# Spin-orbit energy and anisotropy energy: the factor 1/p

Let $H_{so}$ be the spin-orbit term of a magnet, and let $\Delta$ denote the difference of a quantity between two directions of the spin moment. If the anisotropy energy $\Delta E$ starts at order $p$ in the spin-orbit coupling, then to that order

$$\Delta E=\frac1p\,\Delta\langle H_{so}\rangle .$$

The factor is one half for uniaxial anisotropy and one quarter for cubic anisotropy. Because $H_{so}$ is a sum over atoms, the right-hand side splits into one share per atom. For L1$_0$ FePt this gives an Fe share and a Pt share.

## Conventions

The Hamiltonian is $H=H_0+\sum_i\lambda_iV_i$. Here $H_0$ contains no spin-orbit coupling, and $V_i$ is the full-strength spin-orbit term of atom $i$, a sum over electrons of $\xi_i\,\mathbf l_i\cdot\mathbf s$. The angular momenta are in units of $\hbar$, so $\xi_i$ is an energy. The factors $\lambda_i$ are bookkeeping parameters, and $\lambda_i=1$ is the physical system. When all are equal we write $\lambda$, $V=\sum_iV_i$ and $H_{so}=\lambda V$.

The unit vector $\mathbf n$ is the direction of the spin moment. It is held by a constraint or an exchange field that turns with $\mathbf n$. For FePt

$$\Delta F=F(\mathbf n\parallel[100])-F(\mathbf n\parallel[001]),$$

so $\Delta E>0$ means that the $c$ axis is preferred over $[100]$.

## Which power comes first

Assume that the energy has a power series in $\lambda$, that $H_0$ is invariant under rotations of all spins, and that the state at $\lambda=0$ is collinear and, for given $\mathbf n$, non-degenerate.

1. Rotate all spins so that $\mathbf n$ becomes the $z$ axis. $H_0$ is unchanged, and $\mathbf l\cdot\mathbf s$ becomes $\mathbf l\cdot R\,\mathbf s$, where the rotation matrix $R$ takes $z$ to $\mathbf n$.
2. The term of order $\lambda^m$ is therefore a homogeneous polynomial of degree $m$ in the entries of $R$. Rotations about the spin axis leave the collinear state unchanged, so this polynomial depends on $\mathbf n$ alone. It contains spherical harmonics of $\mathbf n$ with $l\le m$.
3. Time reversal leaves $V$ unchanged and reverses $\mathbf n$. The energy is even in $\mathbf n$, and odd $l$ drop out.
4. In a tetragonal crystal with the fourfold axis along $c$, the harmonic $l=2$ allows a term in $\sin^2\theta$, with $\theta$ measured from $c$. It can appear from $m=2$ on, so $p=2$.
5. In a cubic crystal no $l=2$ harmonic is invariant. The first invariant beyond a constant has $l=4$ and needs $m\ge4$, so $p=4$.

Both values of $p$ presuppose that the coefficient allowed by symmetry is nonzero. The tetragonal $l=2$ term does not depend on the azimuth. The anisotropy within the basal plane of FePt, between $[100]$ and $[110]$, therefore starts at $l=4$ and takes the factor one quarter as well.

From here on

$$\Delta E(\lambda)=K_p\lambda^p+O(\lambda^{p+1}),\qquad K_p\neq0 .$$

## Route 1: the energy as a minimum

**Step 1: the variational form.** Write the energy as

$$E(\{\lambda_i\},\mathbf n)=\min_{\Psi\in C(\mathbf n)}\Big\{\mathcal E_0[\Psi]+\sum_i\lambda_i\langle V_i\rangle_\Psi\Big\}.$$

For a many-electron wave function, $\mathcal E_0=\langle\Psi|H_0|\Psi\rangle$. In a Kohn–Sham calculation, $\Psi$ stands for the set of occupied orbitals and $\mathcal E_0$ for the energy functional without spin-orbit coupling. The set $C(\mathbf n)$ fixes normalisation, electron number and moment direction, and it does not depend on the $\lambda_i$.

**Step 2: the derivative.** Let $\Psi$ be the minimiser at given $\lambda_i$. Change one factor to $\lambda_i+\eta$. The old minimiser is still an allowed trial state, so

$$E(\lambda_i+\eta)\le E(\lambda_i)+\eta\,\langle V_i\rangle .$$

Use this for $\eta=h$ and for $\eta=-h$, with $h>0$:

$$\frac{E(\lambda_i+h)-E(\lambda_i)}{h}\le\langle V_i\rangle\le\frac{E(\lambda_i)-E(\lambda_i-h)}{h}.$$

Where $E$ is differentiable, both outer terms tend to the same limit as $h\to0$. Hence

$$\frac{\partial E}{\partial\lambda_i}=\langle V_i\rangle .$$

This is the Hellmann–Feynman theorem. The response of the orbitals and of the self-consistent potential is included, because the minimum was taken over all of $C(\mathbf n)$.

**Step 3: the common factor.** With all $\lambda_i=\lambda$, the chain rule gives $\langle H_{so}\rangle=\lambda\,dE/d\lambda$. Take the difference between two directions and insert the power law:

$$\Delta\langle H_{so}\rangle=\lambda\frac{d\,\Delta E}{d\lambda}=p\,K_p\lambda^p+O(\lambda^{p+1}).$$

Division by $p$ gives the result.

**Step 4: the sites.** Scale Fe and Pt separately. The leading part of $\Delta E$ is a homogeneous polynomial of degree $p$,

$$\Delta E_p=\sum_{q=0}^{p}C_q\,\lambda_{Fe}^{\,q}\lambda_{Pt}^{\,p-q}.$$

Euler's theorem for homogeneous functions, together with Step 2, gives to leading order

$$p\,\Delta E_p=\Delta\langle\lambda_{Fe}V_{Fe}\rangle+\Delta\langle\lambda_{Pt}V_{Pt}\rangle .$$

The share of atom $i$ is defined as

$$\Delta E^{(i)}=\frac1p\,\Delta\langle\lambda_iV_i\rangle .$$

Differentiation of the polynomial shows that Fe receives the fraction $q/p$ of the term with $C_q$. For $p=2$ a mixed Fe–Pt term is split equally.

**The energy balance.** Since $\Delta E=\Delta\mathcal E_0+\Delta\langle H_{so}\rangle$, the leading order obeys

$$\Delta\mathcal E_0=(1-p)\,\Delta E .$$

For $p=2$, half of the difference in spin-orbit energy is cancelled by the difference in all other energies.

## Route 2: counting vertices in closed rings

This route uses neither a minimum principle nor a derivative with respect to $\lambda$. It expands the energy and the spin-orbit energy separately and compares them term by term.

**Step 1: two contour integrals.** Take independent electrons with the one-electron Hamiltonian $h=h_0+\lambda v$ in a finite basis, at inverse temperature $\beta$ and chemical potential $\mu$. The exchange field in $h_0$ points along $\mathbf n$. Turning it is a spin rotation, so the spectrum of $h_0$ is the same for all $\mathbf n$. Define

$$\Phi(z)=-\frac1\beta\ln\!\left(1+e^{-\beta(z-\mu)}\right),\qquad \Phi'(z)=f(z)=\frac{1}{e^{\beta(z-\mu)}+1}.$$

The grand potential is $\Omega=\mathrm{Tr}\,\Phi(h)$, and the spin-orbit energy is $\langle\lambda v\rangle=\mathrm{Tr}\,[\lambda v f(h)]$. Both functions are analytic in the strip $|\mathrm{Im}\,z|<\pi/\beta$. Let $\Gamma$ be a counterclockwise contour in this strip around the spectra of $h_0$ and $h$. With $G=(z-h)^{-1}$, Cauchy's formula gives

$$\Omega=\oint_\Gamma\frac{dz}{2\pi i}\,\Phi\,\mathrm{Tr}\,G,\qquad \langle\lambda v\rangle=\oint_\Gamma\frac{dz}{2\pi i}\,f\,\mathrm{Tr}\,[\lambda vG].$$

**Step 2: the expansion.** Let $G_0=(z-h_0)^{-1}$, and let $\lambda$ be small enough that $\|\lambda vG_0\|<1$ on $\Gamma$. Then $G=\sum_{m\ge0}G_0(\lambda vG_0)^m$. Define the ring with $m$ vertices,

$$T_m(z)=\mathrm{Tr}\,(\lambda vG_0)^m .$$

The terms of order $\lambda^m$, with $m\ge1$, are

$$\langle\lambda v\rangle_m=\oint_\Gamma\frac{dz}{2\pi i}\,f\,T_m,\qquad \Omega_m=\oint_\Gamma\frac{dz}{2\pi i}\,\Phi\,\mathrm{Tr}\,[G_0(\lambda vG_0)^m].$$

**Step 3: the factor 1/m.** From $dG_0/dz=-G_0^2$, the derivative of $T_m$ acts on each of its $m$ resolvents in turn. The trace is cyclic, so the $m$ results are equal:

$$\frac{dT_m}{dz}=-m\,\mathrm{Tr}\,[G_0(\lambda vG_0)^m].$$

Insert this into $\Omega_m$ and integrate by parts. The contour is closed, so there is no boundary term:

$$\Omega_m=-\frac1m\oint_\Gamma\frac{dz}{2\pi i}\,\Phi\,\frac{dT_m}{dz}=\frac1m\oint_\Gamma\frac{dz}{2\pi i}\,f\,T_m=\frac1m\langle\lambda v\rangle_m .$$

This holds for each direction and each order. The first order with a direction dependence is $m=p$, which gives $\Delta\Omega=\Delta\langle\lambda v\rangle/p$ to leading order.

**Step 4: fixed electron number.** The free energy at electron number $N$ is $A=\Omega+\mu N$, taken where $\partial\Omega/\partial\mu=-N$. Assume $\partial^2\Omega/\partial\mu^2\ne0$. The direction-dependent part of $\Omega$ is of order $\lambda^p$, and so is the shift of $\mu$ that it causes. Since $\Omega+\mu N$ is stationary in $\mu$, that shift changes $A$ at order $\lambda^{2p}$. The direction-independent shift of $\mu$ vanishes as $\lambda\to0$ and leaves the leading coefficient of $\Delta A$ at its value for $\lambda=0$. The spin-orbit energy itself starts at order $\lambda$ or higher, so the direction-dependent shift of $\mu$ changes it at order $\lambda^{p+1}$ or higher. Thus $\Delta A=\Delta\langle\lambda v\rangle/p$ to leading order at fixed $N$ too.

**Step 5: the sites.** Put $\lambda v=\lambda_{Fe}v_{Fe}+\lambda_{Pt}v_{Pt}$ into the ring. $T_m$ becomes a sum over words of $m$ letters, each letter being Fe or Pt. The Fe spin-orbit energy contains the words whose first letter is Fe. Cyclic shifts do not change a trace. Among all words with $q$ letters Fe, those that start with Fe therefore carry the fraction $q/m$ of the sum. The share $\Delta\langle\lambda_{Fe}v_{Fe}\rangle/p$ thus holds the fraction $q/p$ of each term with $q$ Fe vertices, in agreement with Route 1.

## What each route assumes

| | Route 1 | Route 2 |
|---|---|---|
| Electrons | interacting, or a Kohn–Sham functional | independent |
| Potential | relaxes with $\lambda$ and $\mathbf n$ | held fixed, apart from the turned exchange field |
| Central premise | energy is a minimum over a set that does not depend on $\lambda$ | finite basis and a convergent expansion on the contour |
| Smoothness | $E$ differentiable in each $\lambda_i$ | $\partial^2\Omega/\partial\mu^2\neq0$ when $N$ is fixed |
| Temperature | ground state | finite |

Both routes assume that the spin-orbit term enters linearly in $\lambda$, that it is a sum of atomic terms, and that $\Delta E$ has a nonzero leading power $p$. They share the symmetry argument that fixes $p$. The factor $1/p$ comes from differentiating a power in Route 1 and from the cyclic symmetry of a ring in Route 2.

## Fe and Pt shares in a two-site model

The following model has the chemistry of one FePt cell reduced to one Fe site, one Pt site and one electron. Its results belong to the model. The electron spin is kept parallel to $\mathbf n$, so $\mathbf s$ is replaced by $\mathbf n/2$. Each site carries the orbitals $xy$ and $x^2-y^2$. Within this pair $l_x$ and $l_y$ vanish, and $\langle xy|l_z|x^2-y^2\rangle=2i$. The spin-orbit element on site $i$ is therefore $i\,\xi_i\cos\theta$. Its phase is absorbed into the $x^2-y^2$ orbitals. In the order ($xy$ on Fe, $xy$ on Pt, $x^2-y^2$ on Fe, $x^2-y^2$ on Pt),

$$H=\begin{pmatrix}A&X\cos\theta\\X\cos\theta&B\end{pmatrix},\quad A=\begin{pmatrix}0&-t_a\\-t_a&\delta\end{pmatrix},\quad B=\begin{pmatrix}D&-t_b\\-t_b&D+\delta\end{pmatrix},$$

with $X=\mathrm{diag}(\lambda_{Fe}\xi_{Fe},\lambda_{Pt}\xi_{Pt})$. The assumed parameters are $\xi_{Fe}=$ 0.06 eV, $\xi_{Pt}=$ 0.5 eV, $\delta=$ 0.5 eV, $t_a=$ 0.6 eV, $t_b=$ 0.3 eV and $D=$ 1.2 eV.

For $\theta=90°$ the coupling vanishes, and the ground state is the lower state of $A$:

$$\varepsilon_0=\frac\delta2-\sqrt{\frac{\delta^2}{4}+t_a^2},\qquad (a_{Fe},a_{Pt})=\frac{(t_a,-\varepsilon_0)}{\sqrt{t_a^2+\varepsilon_0^2}} .$$

For $\theta=0$, second-order perturbation theory lowers the energy by $a^TX(B-\varepsilon_0)^{-1}Xa$. With $d=(D-\varepsilon_0)(D+\delta-\varepsilon_0)-t_b^2$ this gives

$$\Delta E=\lambda_{Fe}^2K_{FF}+\lambda_{Pt}^2K_{PP}+\lambda_{Fe}\lambda_{Pt}K_{FP},$$

$$K_{FF}=\frac{\xi_{Fe}^2a_{Fe}^2(D+\delta-\varepsilon_0)}{d},\quad K_{PP}=\frac{\xi_{Pt}^2a_{Pt}^2(D-\varepsilon_0)}{d},\quad K_{FP}=\frac{2\xi_{Fe}\xi_{Pt}a_{Fe}a_{Pt}t_b}{d}.$$

The three coefficients are 1.60 meV, 37.6 meV and 2.54 meV. At $\lambda_i=1$ the second-order shares are

- Fe: $K_{FF}+K_{FP}/2=$ 2.87 meV,
- Pt: $K_{PP}+K_{FP}/2=$ 38.9 meV.

The Pt share is the larger one. Setting $\lambda_{Pt}=0$ leaves $K_{FF}$, which is less than the Fe share. A site share is thus a different quantity from the anisotropy that remains when the other atom's coupling is switched off.

Diagonalising the full matrix, with the same $\lambda$ on both sites, gives the table below. Energies are in meV.

| $\lambda$ | $\Delta E$ | $\Delta\langle\lambda V_{Fe}\rangle$ | $\Delta\langle\lambda V_{Pt}\rangle$ | $\Delta E/\Delta\langle H_{so}\rangle$ |
|---|---|---|---|---|
| 1/10 | 0.418 | 0.0574 | 0.779 | 0.4998 |
| 1/2 | 10.5 | 1.41 | 19.9 | 0.4957 |
| 1 | 43.2 | 5.30 | 83.9 | 0.4843 |

At $\lambda=1$ the ratio lies below one half. Reversing the sign of both $x^2-y^2$ orbitals reverses $\lambda$, so $\Delta E$ is even in $\lambda$ and the next term is $K_4\lambda^4$. With $k=K_4\lambda^2/K_2$, these two terms give the ratio $(1+k)/(2+4k)$, which is below one half for $k>0$.

## Shares without a single power law

Integrating the derivative from Route 1 along equal $\lambda_i=\lambda$ gives

$$\Delta E(1)=\sum_i\int_0^1\Delta\langle V_i\rangle_\lambda\,d\lambda .$$

There is no term at the lower limit, because the energy at $\lambda=0$ does not depend on direction. Each integral is a site share that does not rely on a leading power. The integrand vanishes at $\lambda=0$, since the symmetry argument leaves no direction dependence at first order. Simpson's rule then needs two coupling strengths:

$$\Delta E^{(i)}\approx\frac{4\,\Delta\langle V_i\rangle_{1/2}+\Delta\langle V_i\rangle_1}{6}.$$

Simpson's rule is exact for cubic polynomials, so terms of $\Delta E$ up to $\lambda^4$ are integrated without error. In the two-site model it gives 2.76 meV for Fe and 40.5 meV for Pt. Note that the formula takes $V_i$ at full strength, while the table lists $\lambda V_i$.

## A cubic model for the factor one quarter

Take one spin-polarised $d$ shell in a cubic field. The $e_g$ orbitals lie at zero energy and hold two electrons, and the empty $t_{2g}$ orbitals lie at $D_c>0$. The spin-orbit term is $\lambda\zeta\,\mathbf n\cdot\mathbf l$ with $\zeta=\xi/2$. Let $x=\lambda\zeta/D_c$.

For $\mathbf n\parallel[001]$, $l_z$ couples $x^2-y^2$ to $xy$ with an element of modulus 2 and leaves $3z^2-r^2$ alone:

$$\frac{E_{001}}{D_c}=\frac{1-\sqrt{1+16x^2}}{2}=-4x^2+16x^4+O(x^6).$$

For $\mathbf n\parallel[111]$, use states $|m\rangle$ quantised along $\mathbf n$. One $e_g$ state is $\sqrt{1/3}\,|2\rangle+\sqrt{2/3}\,|{-1}\rangle$, and its $t_{2g}$ partner is $\sqrt{2/3}\,|2\rangle-\sqrt{1/3}\,|{-1}\rangle$. The operator $\mathbf n\cdot\mathbf l$ has the diagonal elements 0 and 1 in this pair and the coupling $\sqrt2$. The second pair has the opposite signs of $m$. The sum of the two lower levels is

$$\frac{E_{111}}{D_c}=\sum_{\pm}\frac{1\pm x-\sqrt{(1\pm x)^2+8x^2}}{2}=-4x^2+4x^4+O(x^6).$$

The second-order terms cancel in the difference, as the symmetry argument requires, and

$$E_{001}-E_{111}=\frac{12\,\lambda^4\zeta^4}{D_c^3}+O(\lambda^6).$$

Diagonalising the five-orbital matrix at $x=$ 0.02 and taking $\langle H_{so}\rangle$ from its occupied states gives a ratio $\Delta E/\Delta\langle H_{so}\rangle$ of 0.2506, close to one quarter.

Step 3 of Route 1, the common factor $1/p$, is illustrated by the ratio $\Delta E/\Delta\langle H_{so}\rangle$ plotted against $\lambda$ for both models, with the two-site parameters as above and $\zeta/D_c=$ 0.1 in the cubic model. Towards small $\lambda$ the curves approach one half and one quarter. As $\lambda$ grows, the two-site ratio falls below its limit and the cubic ratio rises above its own.

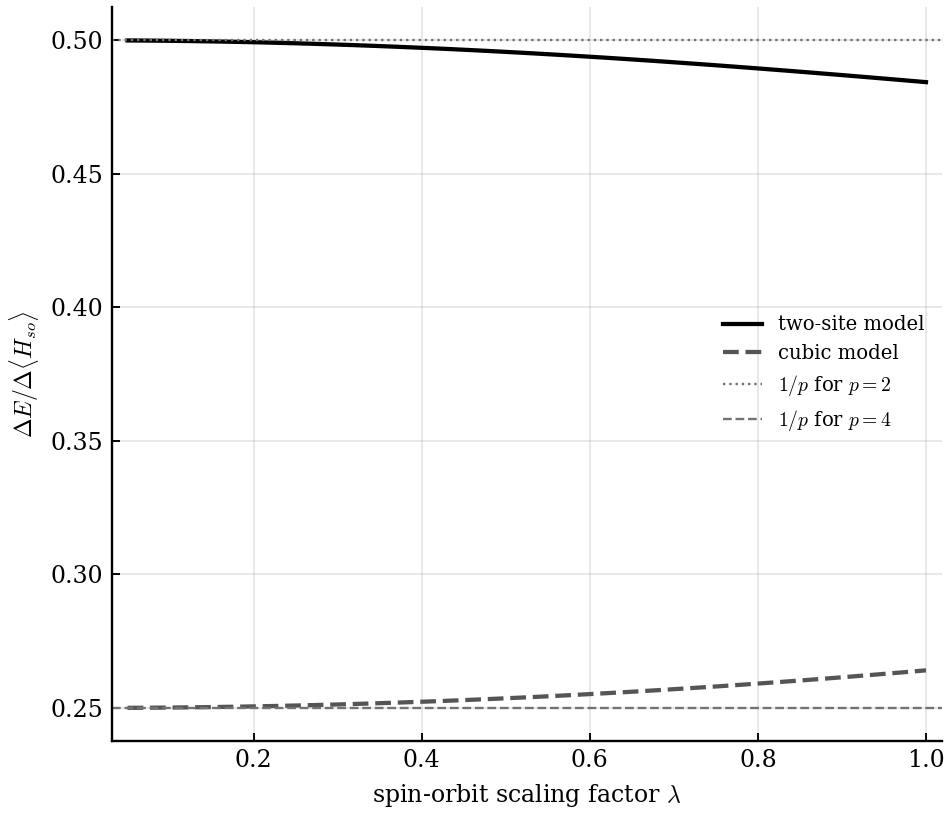

## From site energies to an anisotropy constant

Suppose that a calculation for one FePt cell prints these made-up differences between $[100]$ and $[001]$: $\Delta\langle V_{Fe}\rangle=$ 0.6 meV and $\Delta\langle V_{Pt}\rangle=$ 5.2 meV. With $p=2$ the shares are 0.300 meV for Fe and 2.60 meV for Pt, and they add up to 2.90 meV per cell.

The two-atom cell has $a=$ 2.7268 Å and $c=$ 3.7261 Å, the latter at 0.1 GPa (compiled room-temperature values, S. Sawada 2023). Its volume is $a^2c=$ 27.7 Å$^3$. Dividing the energy per cell by this volume gives an anisotropy energy density of 1.68 × 10⁷ J/m$^3$ for the made-up reading.